# Choosing two temperatures for a cyclotron mass

The effective mass of the electrons in a transistor channel enters their mobility and their density of states. It can be measured from the resistance oscillations in a magnetic field, whose amplitude $A$ shrinks on warming. A common shortcut plots $\ln(A/T)$ against temperature $T$ and reads the mass from the slope. This overestimates the mass when the sample is cold, but the excess can be removed in steps. With $R=A(T)/A(2T)$, the line gives $X=\ln 2R$, where $X\propto mT/B$. Each correction recalculates $X=\ln 2R-\ln(1+e^{-2X})$ from the latest value.

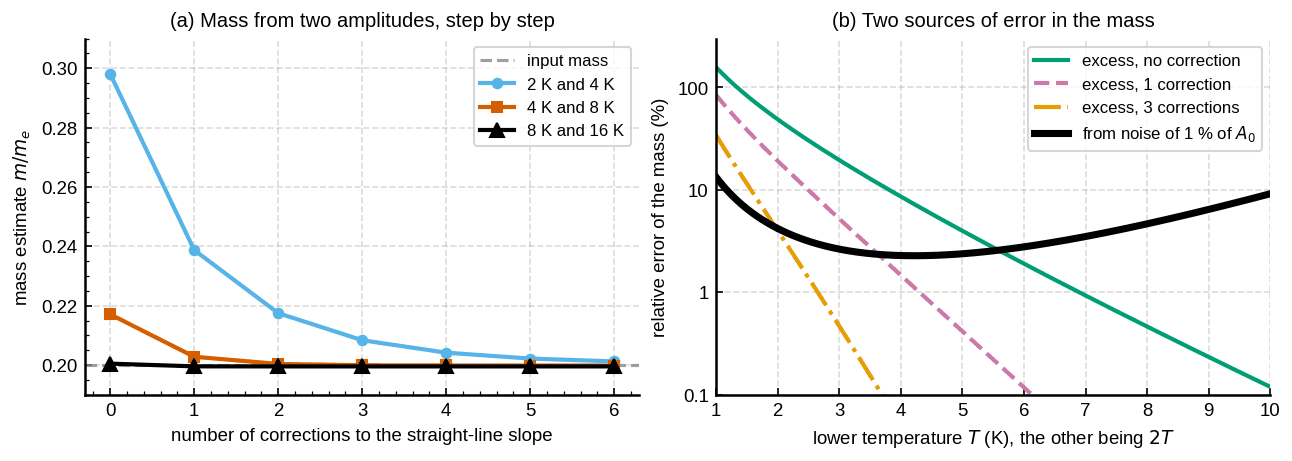

The case is a model GaN channel at $B=10.3$ T, with a level width that does not change with temperature. In panel (a), the colder the pair, the more corrections it needs.

Suppose the noise is 1% of $A_0$, the amplitude in the limit of low temperature. The thick black curve in panel (b) shows the resulting error of the fully corrected mass, counting noise in the weaker amplitude only. Set the lower temperature at its minimum, then compare the other curves there. The uncorrected excess is larger than the noise error, and one correction brings it down to about half of it. For a quick mass good to a few percent, one correction is enough.

Now average until the noise is ten times smaller. The black curve slides down by one decade and keeps its shape, so the best temperature stays put. The pink excess does not move, and is now about five times the noise error. Three corrections put the excess below the bottom of the panel, so the quieter data are not wasted.

Keeping the uncorrected line would mean warming to about 8 and 16 K. There excess and noise each contribute roughly 0.5%, and that noise error is already twice its minimum.

For another material or magnet, keep $X$ fixed by scaling the temperatures as $B/m$. Half the mass at the same field calls for twice the temperature.